# Mass dispersity of a statistically protected calix[4]resorcinarene

## Problem

A molecular-glass resist is made from one core molecule, C-methylcalix[4]resorcinarene. The core is a ring of four units $\mathrm{C_6H_2(OH)_2{-}CH(CH_3)}$. Each unit bears two phenolic OH groups, so the core has $m$ = 8 sites. Protecting a site replaces its phenolic hydrogen atom by a tert-butoxycarbonyl (t-BOC) group, $\mathrm{-C(O)OC(CH_3)_3}$. In batch A, a fraction $x$ = 0.70 of all sites is protected.

The atomic masses are given as $m_\mathrm{C}$ = 12.011 amu, $m_\mathrm{H}$ = 1.008 amu and $m_\mathrm{O}$ = 15.999 amu.

**Model.** The following premises are assumed, and the results are those of this model.

1. The sites are equivalent: each is protected with the same probability $x$.
2. The sites are independent: the state of one site does not change the probabilities at the others.
3. Each protected site adds the same mass $d$ to the core mass $M_0$. Each element is assigned a single mass, so the distribution contains no isotopic spread.
4. The averages run over these molecules alone. No solvent, additive or cleaved fragment is counted, and cores are neither linked nor broken.

**Conventions.** "Species $k$" means all molecules with $k$ protected sites, wherever those sites lie on the ring. Its molecular mass is $M_k$ and its number fraction is $P_k$. Angle brackets denote the number average, $\langle f\rangle=\sum_k P_k f_k$. The number-average mass $M_n$ weights each species by its share of the molecules, and the weight-average mass $M_w$ weights it by its share of the total mass. The dispersity is $D=M_w/M_n$.

**Tasks.**

(a) Find $M_0$, $d$ and the mass of the fully protected molecule.

(b) Find the number fractions in batch A and identify the most abundant species.

(c) Derive a formula for $D$, and evaluate $M_n$, $M_w$ and $D$ for batch A.

(d) Find the degree of protection at which $D$ is greatest, and that greatest value.

(e) Batch B has the same $M_n$ as batch A, but a made-up reading gives it the dispersity $D_\mathrm{B}$ = 1.03. Keeping premises 1, 3 and 4, find what this implies about the independence of its sites. Decide whether the reading fixes the fraction of unprotected molecules.

(f) Batch A is partly deprotected. Assume that each t-BOC group survives independently with probability $s$ = 0.5, and that each cleaved site becomes an OH group again. Find the new $M_n$ and $D$.

## Solution

At each prompt, write down your prediction before reading the step that follows it.

### Step 1. The masses

> **Predict.** The t-BOC group has the formula $\mathrm{C_5H_9O_2}$. Is the mass gain $d$ equal to the mass of this group?

The gain is smaller by one hydrogen atom, because the group takes the place of the phenolic hydrogen. The net addition per protected site is $\mathrm{C_5H_8O_2}$:

$d=5m_\mathrm{C}+8m_\mathrm{H}+2m_\mathrm{O}$ = 100.117 amu.

One ring unit has the composition $\mathrm{C_8H_8O_2}$. Four of them make the core $\mathrm{C_{32}H_{32}O_8}$:

$M_0=32m_\mathrm{C}+32m_\mathrm{H}+8m_\mathrm{O}$ = 544.600 amu.

By premise 3 the masses of the species form an evenly spaced ladder,

$$M_k=M_0+kd,\qquad k=0,1,\dots,m. \tag{1}$$

Its top rung is the fully protected molecule, with $M_m=M_0+md$ = 1345.536 amu. This answers (a).

### Step 2. The share of each species

> **Predict.** What is the probability that $k$ specified sites are protected and the others are free? By what must it be multiplied to give $P_k$?

By premise 2 the probabilities of the individual sites multiply. By premise 1 each protected site contributes a factor $x$ and each free site a factor $1-x$. One specified pattern therefore has the probability $x^k(1-x)^{m-k}$.

There are $\binom{m}{k}$ ways to choose the protected sites. These patterns exclude one another and all have the mass $M_k$, so their probabilities add to the binomial distribution

$$P_k=\binom{m}{k}x^k(1-x)^{m-k}. \tag{2}$$

> **Predict.** Which species is the most abundant in batch A? Try to decide from the ratio of neighbouring fractions, without evaluating all nine.

For $0<x<1$, equation (2) gives

$$\frac{P_{k+1}}{P_k}=\frac{m-k}{k+1}\,\frac{x}{1-x}.$$

The ratio exceeds 1 when $(m-k)x>(k+1)(1-x)$, which simplifies to $k+1<(m+1)x$. For batch A, $(m+1)x$ = 6.3. The fractions thus rise up to $k=6$ and fall beyond it. The most abundant species has six t-BOC groups, and its number fraction is

$P_6=\binom{8}{6}x^6(1-x)^2$ = 0.296.

This is less than a third of the molecules. The table in Step 5 lists all nine fractions and completes (b).

### Step 3. Dispersity as a variance

> **Predict.** How much must you know about a distribution to find $D$: every $P_k$, or a few averages?

Take a sample of $N$ molecules. Species $k$ contributes the mass $NP_kM_k$, and the total mass is $N\langle M\rangle$. The number average and the mass fraction $w_k$ of species $k$ are therefore

$$M_n=\langle M\rangle,\qquad w_k=\frac{P_kM_k}{M_n}. \tag{3}$$

Averaging the mass with the weights $w_k$ gives

$$M_w=\sum_k w_kM_k=\frac{\langle M^2\rangle}{M_n}.$$

Introduce the variance of the mass, $\sigma_M^2=\langle M^2\rangle-M_n^2$. Then

$$M_w=M_n+\frac{\sigma_M^2}{M_n},\qquad D=1+\frac{\sigma_M^2}{M_n^2}. \tag{4}$$

Two averages suffice: the mean and the variance. Equation (4) makes no use of the binomial form, so it holds for batch B as well. A variance cannot be negative, hence $D\ge 1$, with equality when all molecules have the same mass.

> **Predict.** Does the core mass $M_0$ enter the mean, the variance, or both?

Averaging equation (1) gives $M_n=M_0+d\langle k\rangle$. In the deviation from the mean the core mass cancels, since $M_k-M_n=d\,(k-\langle k\rangle)$. Squaring and averaging yields

$$M_n=M_0+d\langle k\rangle,\qquad \sigma_M^2=d^2\sigma_k^2, \tag{5}$$

where $\sigma_k^2=\langle k^2\rangle-\langle k\rangle^2$. The core enters the mean and drops out of the variance. At a fixed distribution of $k$ with nonzero variance, a heavier core therefore gives a smaller dispersity.

### Step 4. The mean and variance of the number of groups

> **Predict.** At which values of $x$ must $\sigma_k^2$ vanish? What is the simplest polynomial in $x$ with those zeros?

At $x=0$ all molecules are bare, and at $x=1$ all are fully protected. The variance vanishes at both ends, as does the product $x(1-x)$. To find the actual dependence, define the generating function $G(z)=\langle z^k\rangle$ of an auxiliary variable $z$. The binomial theorem sums it:

$$G(z)=\sum_{k=0}^{m}\binom{m}{k}(xz)^k(1-x)^{m-k}=(1-x+xz)^m. \tag{6}$$

The value $G(1)=1$ confirms that the fractions add up to one. Differentiating $z^k$ once brings down the factor $k$, and differentiating twice brings down $k(k-1)$. Setting $z=1$ afterwards gives

$$\langle k\rangle=G'(1)=mx,$$

$$\langle k(k-1)\rangle=G''(1)=m(m-1)x^2.$$

Since $k^2=k(k-1)+k$, the variance is

$$\sigma_k^2=m(m-1)x^2+mx-m^2x^2=mx(1-x). \tag{7}$$

Insert the mean and the variance into equation (5):

$$M_n=M_0+mxd,\qquad \sigma_M^2=mx(1-x)\,d^2. \tag{8}$$

Equation (4) now gives the formula asked for in (c), valid under premises 1 to 4 for $0\le x\le1$:

$$\boxed{D=\frac{M_w}{M_n}=1+\frac{m\,x(1-x)\,d^2}{(M_0+mxd)^2}} \tag{9}$$

The numerator and the denominator of the fraction both have the unit amu², so $D$ is a pure number.

### Step 5. The numbers for batch A

> **Predict.** No species makes up as much as a third of batch A. Will $D$ lie nearer to 1 or to 2?

The number of groups per molecule has the mean $mx$ = 5.60 and the variance $mx(1-x)$ = 1.68. Equation (8) gives

$M_n$ = 544.6 amu + 5.60 × 100.117 amu = 1105.3 amu,

$\sigma_M^2$ = 1.68 × (100.117 amu)² = 1.684 × 10⁴ amu².

The standard deviation of the mass is $\sigma_M$ = 129.8 amu. Equations (4) and (9) then give

$M_w$ = 1105.3 amu + 15.2 amu = **1120.5 amu**,

$D$ = 1 + (129.8 amu / 1105.3 amu)² = **1.0138**.

The dispersity lies much nearer to 1. For a check that bypasses the generating function, evaluate equations (1), (2) and (3) species by species.

| $k$ | $M_k$ (amu) | Number fraction $P_k$ (%) | Mass fraction $w_k$ (%) |
|---|---|---|---|
| 0 | 544.6 | 0.007 | 0.003 |
| 1 | 644.7 | 0.122 | 0.071 |
| 2 | 744.8 | 1.000 | 0.674 |
| 3 | 845.0 | 4.668 | 3.568 |
| 4 | 945.1 | 13.614 | 11.641 |
| 5 | 1045.2 | 25.412 | 24.031 |
| 6 | 1145.3 | 29.648 | 30.722 |
| 7 | 1245.4 | 19.765 | 22.272 |
| 8 | 1345.5 | 5.765 | 7.018 |

With unrounded entries, the direct sums are $\sum_k P_kM_k$ = 1105.3 amu and $\sum_k w_kM_k$ = 1120.5 amu, in agreement with the values above. The mass fraction exceeds the number fraction for $k\ge6$, because $w_k/P_k=M_k/M_n$ and these are the species heavier than the mean.

> **Predict.** Which is larger, the relative spread of the number of groups or the relative spread of the mass?

For $x>0$, let $\varphi=mxd/M_n$ be the share of the mean mass that protection has added. Equation (5) can then be written as

$$\frac{\sigma_M}{M_n}=\varphi\,\frac{\sigma_k}{\langle k\rangle}.$$

Since $\varphi<1$, the mass has the smaller relative spread. In batch A the relative spread of $k$ is 23.1 %. The factor $\varphi$ = 0.507 reduces this to 11.7 % for the mass, and squaring reduces it further to $D-1$ = 0.0138. These two reductions explain how a mixture of nine species, none of them in the majority, can have a dispersity so close to 1.

### Step 6. The greatest dispersity

> **Predict.** The variance in equation (8) is greatest at $x=1/2$. Does the maximum of $D$ lie at this value, below it or above it?

Differentiate equation (9) at fixed $M_0$, $m$ and $d$:

$$\frac{\partial D}{\partial x}=md^2\,\frac{(1-2x)(M_0+mxd)-2md\,x(1-x)}{(M_0+mxd)^3}.$$

The terms in $x^2$ cancel in the numerator. With $2M_0+md=M_0+M_m$, what remains is

$$\frac{\partial D}{\partial x}=md^2\,\frac{M_0-(M_0+M_m)\,x}{(M_0+mxd)^3}.$$

The denominator is positive, and the numerator falls linearly through zero. There is thus a single maximum, at

$$x^*=\frac{M_0}{M_0+M_m}. \tag{10}$$

Because $M_m>M_0$, the maximum lies below $1/2$. At $x=1/2$ the variance is stationary while the mean mass is still growing, so $D$ is already falling there.

At the maximum, $1-x^*=M_m/(M_0+M_m)$, and the mean mass is

$$M_n^*=(1-x^*)M_0+x^*M_m=\frac{2M_0M_m}{M_0+M_m}.$$

On substitution into equation (9), the factors $(M_0+M_m)^2$ cancel and leave

$$D_{\max}=1+\frac{md^2}{4M_0M_m}. \tag{11}$$

The masses of Step 1 give the answer to (d):

$x^*$ = 544.6 amu / 1890.1 amu = **0.288**,

$D_{\max}$ = 1 + 8 × (100.117 amu)² / (4 × 544.6 amu × 1345.5 amu) = **1.0274**.

### Step 7. Batch B and correlated sites

> **Predict.** Could some choice of $x$ in equation (9) reproduce the reading for batch B? If not, which part of the derivation has to change?

The reading $D_\mathrm{B}$ = 1.03 exceeds $D_{\max}$, so no value of $x$ reproduces it. With premises 1, 3 and 4 kept, premise 2 must be given up. Equations (4) and (5) still hold, and the moments of $k$ have to be found without independence.

Give site $i$ a variable $b_i$ that equals 1 if the site is protected and 0 if it is free. Then $k=\sum_i b_i$ and $\langle b_i\rangle=x$. The mean of a sum is the sum of the means, whether or not the terms are independent, so $\langle k\rangle=mx$ still holds. Batch B has the same $M_n$ as batch A and therefore the same $x$.

Expanding the square of $k-mx=\sum_i(b_i-x)$ and averaging gives

$$\sigma_k^2=\sum_i\left(\langle b_i^2\rangle-x^2\right)+\sum_{i\ne j}\left(\langle b_ib_j\rangle-x^2\right).$$

Since $b_i^2=b_i$, each of the $m$ terms in the first sum equals $x(1-x)$. The second sum has $m(m-1)$ terms. For $0<x<1$, write their average as $\rho\,x(1-x)$, which defines the mean correlation coefficient $\rho$ of two sites on the same molecule. Then

$$\sigma_k^2=mx(1-x)\left[1+(m-1)\rho\right],$$

$$D=1+\frac{m\,x(1-x)\,d^2}{(M_0+mxd)^2}\left[1+(m-1)\rho\right]. \tag{12}$$

Independent sites have $\rho=0$, which restores equation (9). Writing $D_\mathrm{A}$ for the dispersity of batch A, we have

$1+(m-1)\rho=(D_\mathrm{B}-1)/(D_\mathrm{A}-1)$ = 2.18,

so that $\rho$ = **0.168**. The correlation is positive: on average over the pairs, two sites of one molecule are both protected more often than independence would give.

> **Predict.** Which mixture has the largest dispersity possible at the given $x$?

Since $0\le k\le m$, we have $k^2\le mk$, with equality at $k=0$ and $k=m$. Averaging gives $\sigma_k^2\le m^2x(1-x)$, that is, $\rho\le1$. The bound is reached by a blend of fully protected molecules, in the number fraction $x$, with bare cores. This all-or-none blend has $m$ times the value of $D-1$ of batch A, and its dispersity is 1.1103. Batch B lies between the two.

> **Predict.** Do $M_n$ and $D$ together fix the fraction $P_0$ of bare cores in batch B?

Two mixtures that both match the data settle the question.

*First mixture.* Combine equal numbers of molecules from two binomial lots with protection probabilities $x+\delta$ and $x-\delta$. The mean probability is $x$, and for two different sites

$$\langle b_ib_j\rangle=\tfrac12(x+\delta)^2+\tfrac12(x-\delta)^2=x^2+\delta^2.$$

Hence $\delta=\sqrt{\rho\,x(1-x)}$ = 0.188, and the lots have the probabilities 0.888 and 0.512. The fraction of bare cores is

$P_0=\tfrac12(1-x-\delta)^m+\tfrac12(1-x+\delta)^m$ = 0.160 %.

*Second mixture.* Combine the all-or-none blend, in the number fraction $\rho$, with batch A, in the number fraction $1-\rho$. Both parts have the mean $mx$, so their variances combine with these weights:

$$\sigma_k^2=\rho\,m^2x(1-x)+(1-\rho)\,mx(1-x)=mx(1-x)\left[1+(m-1)\rho\right].$$

This is again the variance of batch B, but the fraction of bare cores is now

$P_0=\rho(1-x)+(1-\rho)(1-x)^m$ = 5.05 %.

The two mixtures share $M_n$, $M_w$ and $D$, yet their fractions of bare cores differ by more than a factor of ten. The answer to (e) is that the reading fixes the mean correlation between sites and leaves $P_0$ undetermined.

### Step 8. Partial deprotection of batch A

> **Predict.** After groups have been removed at random, is the distribution still binomial? Does the dispersity rise or fall?

Consider a molecule that starts with $k$ groups. Each survives independently with probability $s$, so the argument that led to equation (6) gives $(1-s+sz)^k$ as the generating function of its surviving groups. Averaging over the initial distribution amounts to evaluating $G$ at $1-s+sz$:

$$\sum_k P_k(1-s+sz)^k=\left[1-x+x(1-s+sz)\right]^m=(1-xs+xsz)^m.$$

This is equation (6) with $xs$ in place of $x$. The coefficients of the powers of $z$ are the new number fractions, so the distribution is binomial again, and equations (8) and (9) apply with the protection probability $xs$ = 0.35. The answer to (f) is

$M_n$ = 544.6 amu + 2.80 × 100.117 amu = **824.9 amu**,

$\sigma_M^2$ = 1.82 × (100.117 amu)² = 1.824 × 10⁴ amu²,

$D$ = 1 + 1.824 × 10⁴ amu² / (824.9 amu)² = **1.0268**.

The dispersity has risen, with $D-1$ multiplied by 1.94. The variance supplies a factor of 1.08, and the fall in $M_n^2$ supplies the larger factor of 1.80.

> **Predict.** How does $D$ change as $s$ is lowered all the way from 1 to 0?

Batch A starts at $x>x^*$, on the falling side of the curve found in Step 6. Lowering $s$ moves the protection probability $xs$ towards $x^*$, so the dispersity first rises from 1.0138. It reaches $D_{\max}$ = 1.0274 at $s=x^*/x$ = 0.412, where the mean mass is $M_n^*$ = 775.4 amu. It then falls to 1 at $s=0$, where every molecule is the bare core of mass 544.6 amu.

How does the dispersity vary over the whole range of protection when the sites are independent? The plot shows equation (9) at fixed $m$ = 8, $M_0$ = 544.6 amu and $d$ = 100.1 amu: deprotection with $s$ = 0.5 carries batch A from $x$ = 0.70 up the curve to $xs$ = 0.35, close to the maximum at $x^*$ = 0.288. Even this maximum stays below the horizontal line of the reading $D_\mathrm{B}$ = 1.03, which is why batch B requires correlated sites.

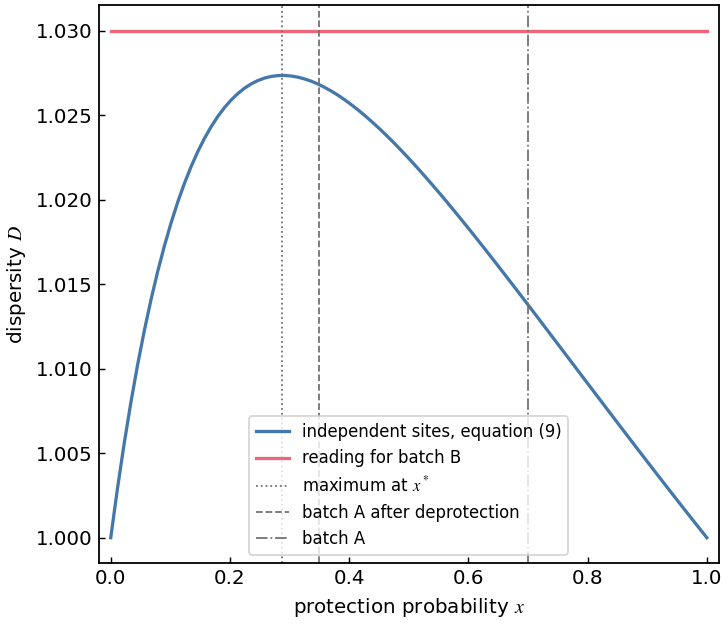

